Stark crossings and field ionisation: a two-level model

Model

Use atomic units, a fixed nucleus, a field term Fz, and |m| = 0 or 1. To first order in F the parabolic states of hydrogen have

E = −1/(2n²) + (3/2)nkF, |k| ≤ k_n = n − 1 − |m|.

Call k = k_n blue and k = −k_n red. Hydrogen separates in parabolic coordinates, so these levels cross.

Add a core acting on the wave l = |m| alone, with field-independent matrix elements −δ/(nn′)^(3/2). The diagonal ones reproduce −1/[2(n − δ)²] to first order in the quantum defect δ ≪ 1. This wave's weight in an extreme state is the squared Clebsch-Gordan coefficient ⟨j, j; j, l − j | l, l⟩², with j = (n − 1)/2:

w_n = 1/n for m = 0, w_n = 6/[n(n + 1)] for |m| = 1.

Keep two states, blue of n and red of n + 1. With v_n = δw_n/n³ and suitable phases,

H_bb = −1/(2n²) − v_n + (3/2)n k_n F,
H_rr = −1/[2(n + 1)²] − v_(n+1) − (3/2)(n + 1)k_(n+1) F,
H_br = a = √(v_n v_(n+1)).

Then H_bb − H_rr = S(F − F_c), where

S = 3n² − (3/2)|m|(2n + 1),
F_c = [1/(2n²) − 1/(2(n + 1)²) + v_n − v_(n+1)]/S.

The eigenvalues are separated by √[S²(F − F_c)² + 4a²], with minimum 2a.

Sweep

Let F = F_c + Ḟt with constant Ḟ > 0, and extend the model to t → ±∞. Put τ = t√(SḞ) and λ = a²/(SḞ). With the mean energy removed, the blue amplitude obeys

u″ + (λ + i/2 + τ²/4)u = 0.

For a state that is blue at τ = 0,

u = exp(−iτ²/4) M(iλ/2, 1/2, iτ²/2),

with M Kummer's function. This is even in τ and the red amplitude is odd. By unitarity, the amplitude for keeping one colour from −τ to τ is 2|u|² − 1. The asymptotic form of M gives |u|² → [1 + exp(−πλ)]/2. The diabatic (colour-keeping) probability is therefore the Landau-Zener result

P = exp(−2πλ) = exp(−Ḟ_c/Ḟ), Ḟ_c = 2πa²/S.

Large n

Here F_c → 1/(3n⁵) and S → 3n², while

m = 0: a → δ/n⁴, Ḟ_c → 2πδ²/(3n¹⁰);
|m| = 1: a → 6δ/n⁵, Ḟ_c → 24πδ²/n¹².

The extra factor n⁻² in the critical slew rate comes from the smaller weight w_n.

Numbers

Take a lithium-like model atom with |m| = 1, n = 18 and an assumed p defect δ = 0.05. Large-n estimates stand in brackets.

Crossing field: 888 V/cm (907)
Gap 2a, as a frequency: 1.73 GHz (2.09)
Critical slew rate: 25.2 V/(cm ns) (34.6)

Ramps of 3, 30 and 300 V/(cm ns) give P = 2.2 × 10⁻⁴, 0.43 and 0.92: passage changes from adiabatic to diabatic.

The rise of P with slew rate has the same shape in each curve on the logarithmic axis, and passes through 1/e at Ḟ = Ḟ_c. With n = 18 and δ = 0.05 held fixed, this happens at 25.2 V/(cm ns) for |m| = 1, and the large-n estimate lies slightly to the right. For m = 0 with the same defect, the larger weight w_n widens the gap, so the ramp must be 10 times faster to give the same P.

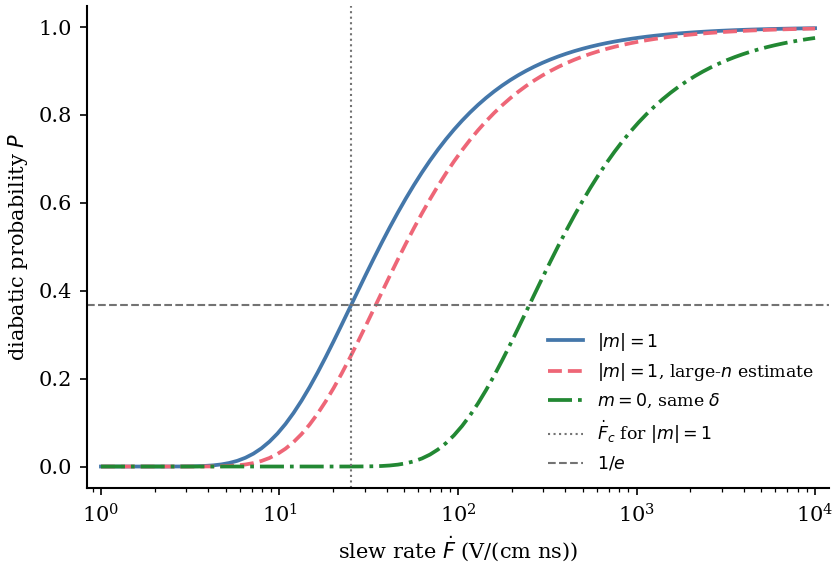

Ionisation

Follow the lowest, red level of manifold N = n + 1 beyond the crossing. Take N large, and assume ionisation when the energy reaches the saddle value −2√F of −1/r + Fz.

A ramp slow at every crossing switches between falling and rising lines. Assume the energy thereby stays at its zero-field value −1/(2n*²), with n* = N − δ. Then

F_slow = 1/(16n*⁴).

A ramp fast at every crossing keeps the red line, taken as E = −1/(2N²) − (3/2)N²F. With x = N⁴F the condition is 1 + 3x = 4√x, first met at x = 1/9:

F_fast = 1/(9N⁴).

For N = 19 the model thresholds are 2.49 kV/cm (adiabatic) and 4.38 kV/cm (diabatic). Their ratio tends to 16/9 at large N, because the diabatic red state gains binding as the field rises.